# Where p and s overlaps vanish

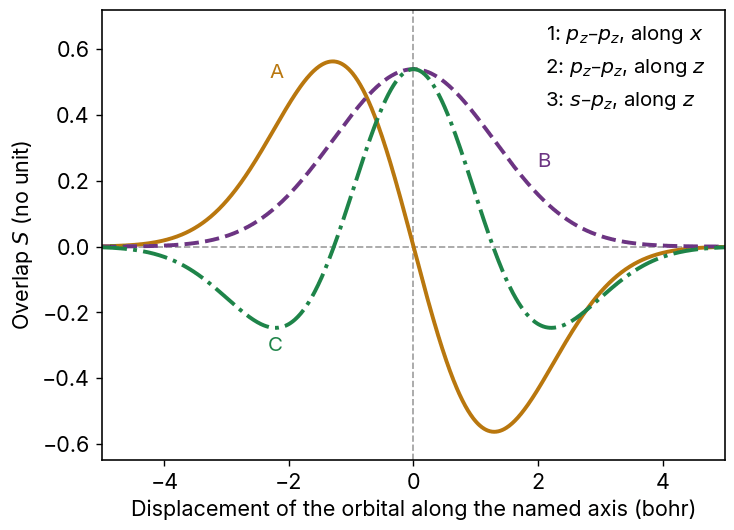

A short-range function is fixed at the origin, and a wider orbital is moved past it. The curves show their overlap $S$, the integral of the product of the two functions, calculated numerically for a model that represents no particular atom. In the list in the figure, the first function named is the fixed one and the second is moved. All radial parts are positive inside their ranges, and each $p_z$ function has its positive lobe towards $+z$.

## Exercise

**(a)** Match curves A, B and C to cases 1, 2 and 3. Justify each choice by the signs of the lobes.

**(b)** Find every place where a curve crosses $S=0$. Suppose the radial shapes are changed somewhat but stay positive. Which crossings must keep their positions, and which may move? Can those that may move disappear altogether?

**(c)** Now place the centre of the moving $p_z$ orbital 2 bohr from the origin, in the $xz$ plane, in a direction at angle $\theta$ to the $z$ axis. Both p functions still point along $z$. At which $\theta$ between 0 and 90° does their overlap vanish? What is the shortest distance at which such an angle exists?

## Solution

**(a)** In case 1 the orbital moves sideways. Both functions are positive above the plane $z=0$ and negative below it, so their product is never negative. Only B stays above zero on both sides.

In case 2 the orbital moves up or down by $Z$. The product has the sign of $z(z-Z)$, which is negative between the two centres. The overlap can therefore change sign, and it is the same for $+Z$ and $-Z$. This is C.

In case 3, raising the $p_z$ orbital brings its negative lobe over the s function, and lowering it brings the positive lobe there. The overlap is odd and negative on the right, as in A.

The figure offers a check: B and C must meet at zero displacement, where cases 1 and 2 are the same integral. Read their common height there.

**(b)** A crosses at the origin, and C crosses once on each side.

The crossing of A is fixed by symmetry. With both centres together, reflection $z\to-z$ leaves s unchanged and reverses $p_z$. Each contribution to the integral has an equal and opposite partner, whatever the radial shapes.

The crossings of C have no such pairing. There, the positive contributions from outside the region between the centres happen to balance the negative ones from inside it. A change of radial shape alters this balance and can move the crossings.

They can't disappear, however. At zero displacement the product is nowhere negative, so $S>0$. Shortly before the functions lose contact, their whole common region lies between the two centres, so $S<0$. A continuous curve must pass through zero on the way. Symmetry fixes the position of A's zero; for C, the signs at the two ends guarantee only that a zero exists.

**(c)** Resolve each $p_z$ function into a part along the line joining the centres, with weight $\cos\theta$, and a part across it, with weight $\sin\theta$. The mixed overlaps vanish by reflection. The along–along overlap is the value of C at the same distance, and the across–across overlap is that of B:

$$S=S_C\cos^2\theta+S_B\sin^2\theta .$$

Setting this to zero gives

$$\tan^2\theta=-\frac{S_C}{S_B}.$$

At 2 bohr the figure gives $S_C\approx-0.24$ and $S_B\approx0.16$, so

$$\tan^2\theta\approx\frac{0.24}{0.16}=1.5,\qquad \theta\approx51^\circ .$$

An error of 0.01 in each reading shifts the angle by up to about 2°.

A solution requires $S_B$ and $S_C$ to have opposite signs, or $S_C$ to be zero. The shortest distance is therefore where C crosses zero, at about 1.3 bohr, and the angle there is $\theta=0$. Any closer, both curves are positive and the overlap is positive in every direction.

The crossing of C is thus one point of a whole surface of zero overlap. The surface meets the $z$ axis at that crossing, and by 2 bohr it has opened into a cone of directions about 51° from the axis.